\section{Fraction of contact-hole light captured by the pupil}
\label{app:capture}

\subsection{Conventions and statement}

A round hole in an opaque mask is lit by a coherent plane wave at normal incidence. Lengths are given at wafer scale, that is, mask lengths multiplied by the reduction of the lens, and spatial frequencies are scaled inversely. The hole has diameter $d$ and radius $a=d/2$. In the scalar thin-mask model the field behind the mask is
\begin{equation}
t(\mathbf r)=
\begin{cases}
1, & |\mathbf r|<a,\\
0, & |\mathbf r|>a,
\end{cases}
\label{eq:cap-t}
\end{equation}
in units of the incident amplitude. Its spectrum is
\begin{equation}
T(\mathbf f)=\int t(\mathbf r)\,e^{-2\pi i\,\mathbf f\cdot\mathbf r}\,d^2r .
\label{eq:cap-T}
\end{equation}
The pupil is a centred, lossless disc that passes $|\mathbf f|<f_c$, with $f_c=\mathrm{NA}/\lambda$. Here $\lambda$ is the vacuum wavelength and $\mathrm{NA}$ is the numerical aperture on the wafer side.

Power is measured by $|T|^2$ with equal weight at every frequency, and the diffracted power is the integral of $|T|^2$ over the whole frequency plane. The captured fraction is therefore
\begin{equation}
\eta=\frac{\displaystyle\int_{|\mathbf f|<f_c}|T(\mathbf f)|^2\,d^2f}
{\displaystyle\int|T(\mathbf f)|^2\,d^2f}.
\label{eq:cap-def}
\end{equation}
The result to be derived is
\begin{equation}
\eta(v)=1-J_0^2(v)-J_1^2(v),\qquad
v=2\pi a f_c=\frac{\pi\,\mathrm{NA}\,d}{\lambda},
\label{eq:cap-result}
\end{equation}
where $J_m$ is the Bessel function of the first kind.

\subsection{First derivation: integration over the pupil}

In polar coordinates the angular part of Eq.~(\ref{eq:cap-T}) gives $2\pi J_0(2\pi f r)$. The relation $(xJ_1)'=xJ_0$ then yields
\begin{equation}
T(f)=2\pi\int_0^a J_0(2\pi f r)\,r\,dr=\frac{a\,J_1(2\pi a f)}{f}.
\label{eq:cap-airy}
\end{equation}
The power inside a circle of radius $f_c$ follows with the substitution $x=2\pi a f$:
\begin{equation}
P(v)=2\pi\int_0^{f_c}\frac{a^2J_1^2(2\pi a f)}{f^2}\,f\,df
=2\pi a^2\int_0^v\frac{J_1^2(x)}{x}\,dx .
\label{eq:cap-P}
\end{equation}

The integrand is a total derivative. From $J_0'=-J_1$ and $J_1'=J_0-J_1/x$,
\begin{equation}
\frac{d}{dx}\left(J_0^2+J_1^2\right)
=-2J_0J_1+2J_1\left(J_0-\frac{J_1}{x}\right)
=-\frac{2J_1^2}{x}.
\label{eq:cap-total}
\end{equation}
Since $J_0(0)=1$ and $J_1(0)=0$, integration from $0$ to $v$ gives
\begin{equation}
P(v)=\pi a^2\left[1-J_0^2(v)-J_1^2(v)\right].
\label{eq:cap-Pclosed}
\end{equation}
Both Bessel functions tend to zero as $v\to\infty$, so the power in the whole frequency plane is $P(\infty)=\pi a^2$. The ratio $P(v)/P(\infty)$ is Eq.~(\ref{eq:cap-result}).

\subsection{Second derivation: overlap of the hole with itself}

This route stays in the plane of the hole. Writing $|T|^2$ as a double integral over the hole and integrating over the pupil first gives the captured power
\begin{equation}
P=\iint t(\mathbf r)\,t(\mathbf r')\,K(|\mathbf r-\mathbf r'|)\,d^2r\,d^2r'
=\int A(\rho)\,K(\rho)\,d^2\rho .
\label{eq:cap-double}
\end{equation}
The order of integration may be changed because the integrand is bounded and all domains are finite. The kernel is the transform of the pupil disc. With $k=2\pi f_c$,
\begin{equation}
K(\rho)=2\pi\int_0^{f_c}J_0(2\pi f\rho)\,f\,df=\frac{k\,J_1(k\rho)}{2\pi\rho}.
\label{eq:cap-K}
\end{equation}
The function $A(\rho)$ is the area common to two discs of radius $a$ whose centres are a distance $\rho$ apart. It consists of two equal circular segments, so that for $\rho\le 2a$
\begin{equation}
A(\rho)=4a^2\int_{\rho/2a}^{1}\sqrt{1-s^2}\,ds,\qquad
\frac{dA}{d\rho}=-2a\sqrt{1-\frac{\rho^2}{4a^2}},
\label{eq:cap-A}
\end{equation}
and $A=0$ for $\rho>2a$.

By Parseval's theorem the total power is $\int|t|^2d^2r=\pi a^2$. Hence
\begin{equation}
\eta=\frac{k}{\pi a^2}\int_0^{2a}J_1(k\rho)\,A(\rho)\,d\rho .
\label{eq:cap-eta1}
\end{equation}
Because $kJ_1(k\rho)=-dJ_0(k\rho)/d\rho$, this can be integrated by parts. The boundary values are $A(0)=\pi a^2$ and $A(2a)=0$. With $\rho=2au$ and $ka=v$,
\begin{equation}
\eta=1+\frac{1}{\pi a^2}\int_0^{2a}J_0(k\rho)\,\frac{dA}{d\rho}\,d\rho
=1-\frac{4}{\pi}\int_0^1J_0(2vu)\sqrt{1-u^2}\,du .
\label{eq:cap-eta2}
\end{equation}
The substitution $u=\sin\theta$ and the symmetry of the integrand about $\theta=\pi/2$ turn this into
\begin{equation}
\eta=1-\frac{1}{\pi}\int_0^{\pi}J_0(2v\sin\theta)\,(1+\cos2\theta)\,d\theta .
\label{eq:cap-eta3}
\end{equation}

The remaining integral is a sum of two Fourier coefficients. Take two plane vectors of length $v$ with an angle $\varphi$ between them. Their difference has length $2v|\sin(\varphi/2)|$, and $J_0$ of that length is an average over directions $\alpha$:
\begin{equation}
J_0\!\left(2v\sin\tfrac{\varphi}{2}\right)
=\frac{1}{2\pi}\int_0^{2\pi}e^{iv\cos\alpha}\,e^{-iv\cos(\alpha-\varphi)}\,d\alpha .
\label{eq:cap-average}
\end{equation}
Insert the Jacobi--Anger expansion $e^{iv\cos\alpha}=\sum_m i^mJ_m(v)e^{im\alpha}$ and its counterpart for the second factor, with summation index $n$. The average retains the terms with $n=-m$. Their coefficients are $i^m(-i)^{-m}J_mJ_{-m}=(-1)^mJ_mJ_{-m}=J_m^2$, so
\begin{equation}
J_0\!\left(2v\sin\tfrac{\varphi}{2}\right)=\sum_{m=-\infty}^{\infty}J_m^2(v)\,e^{im\varphi}.
\label{eq:cap-addition}
\end{equation}
Projection on $1$ and on $\cos\varphi$, with $\varphi=2\theta$, gives
\begin{equation}
\frac1\pi\int_0^\pi J_0(2v\sin\theta)\,d\theta=J_0^2(v),\qquad
\frac1\pi\int_0^\pi J_0(2v\sin\theta)\cos2\theta\,d\theta=J_1^2(v).
\label{eq:cap-coeffs}
\end{equation}
Equation~(\ref{eq:cap-eta3}) then becomes Eq.~(\ref{eq:cap-result}).

\subsection{Limits and a numerical case}

For a small hole, $J_1(x)=x/2-x^3/16+\dots$ in Eq.~(\ref{eq:cap-P}) gives
\begin{equation}
\eta=\frac{v^2}{4}-\frac{v^4}{32}+\dots
\label{eq:cap-small}
\end{equation}
The leading term is an upper bound for every $v>0$. Indeed $xJ_1(x)=\int_0^x sJ_0(s)\,ds$ and $|J_0(s)|<1$ for $s>0$, so $|J_1(x)|<x/2$ and $\eta<v^2/4$. At fixed illumination the captured power $\pi a^2\eta$ therefore falls as $d^4$ when $d\to0$: one factor $d^2$ comes from the open area and the other from the captured fraction.

For a large hole, the asymptotic forms $J_0\simeq\sqrt{2/\pi v}\,\cos(v-\pi/4)$ and $J_1\simeq\sqrt{2/\pi v}\,\sin(v-\pi/4)$ give the lost fraction
\begin{equation}
1-\eta\simeq\frac{2}{\pi v}=\frac{2\lambda}{\pi^2\,\mathrm{NA}\,d}.
\label{eq:cap-large}
\end{equation}

Consider a via of wafer-scale diameter $d=350$\,nm, printed at the i-line wavelength $\lambda=365$\,nm with $\mathrm{NA}=0.60$. Then $v=1.81$, $J_0^2(v)=0.113$ and $J_1^2(v)=0.338$, so the captured fraction is
\begin{equation}
\eta=0.549.
\label{eq:cap-number}
\end{equation}
The small-hole term $v^2/4$ alone would give $0.817$, which is too large by a factor of $1.49$.

Equation~(\ref{eq:cap-total}) shows that $d\eta/dv=2J_1^2(v)/v$. This is positive except at the isolated zeros of $J_1$, so $\eta$ increases strictly with hole diameter and each value between 0 and 1 belongs to one diameter. At the same wavelength and aperture, half of the diffracted power is captured at $d=325$\,nm.

How does the captured fraction grow with hole diameter, and where do the two limits describe it? The figure shows $\eta$ at fixed $\lambda=365$\,nm and $\mathrm{NA}=0.60$, together with the small-hole term, cut off at 1, and the large-hole form, cut off at 0. The full result falls clearly below the small-hole term before half of the power is captured, while for large holes it weaves closely about the large-hole form.

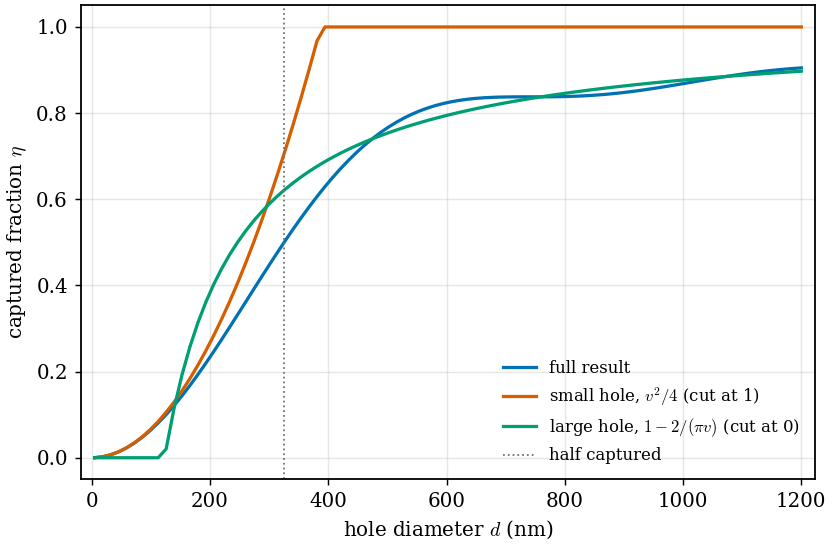

\subsection{What each route assumes}

\paragraph{Both routes.} They share the physical premises of the model: a scalar field, a thin mask with an opaque surround, a uniform field in a round hole, axial coherent illumination, and a centred circular pupil without loss. They also share the definition of power in Eq.~(\ref{eq:cap-def}), with equal weight for all frequencies and a denominator that extends over the whole plane. A pure phase error in the pupil, such as an aberration or defocus, leaves $|T|^2$ unchanged at each frequency and hence leaves $\eta$ unchanged.

\paragraph{First route.} It uses the circular symmetry of the spectrum about the pupil centre, which reduces the power to the radial integral in Eq.~(\ref{eq:cap-P}). It then needs the derivative relations of $J_0$ and $J_1$, their values at the origin and their decay at infinity. The total power comes from this decay, so Parseval's theorem is not needed.

\paragraph{Second route.} It uses the hole through its overlap area $A(\rho)$ and the pupil through its kernel $K(\rho)$. The total power is taken from Parseval's theorem. The closed form rests on integration by parts and on the Jacobi--Anger expansion. The spectrum of the hole is never evaluated, and the total derivative in Eq.~(\ref{eq:cap-total}) is not used to obtain the result.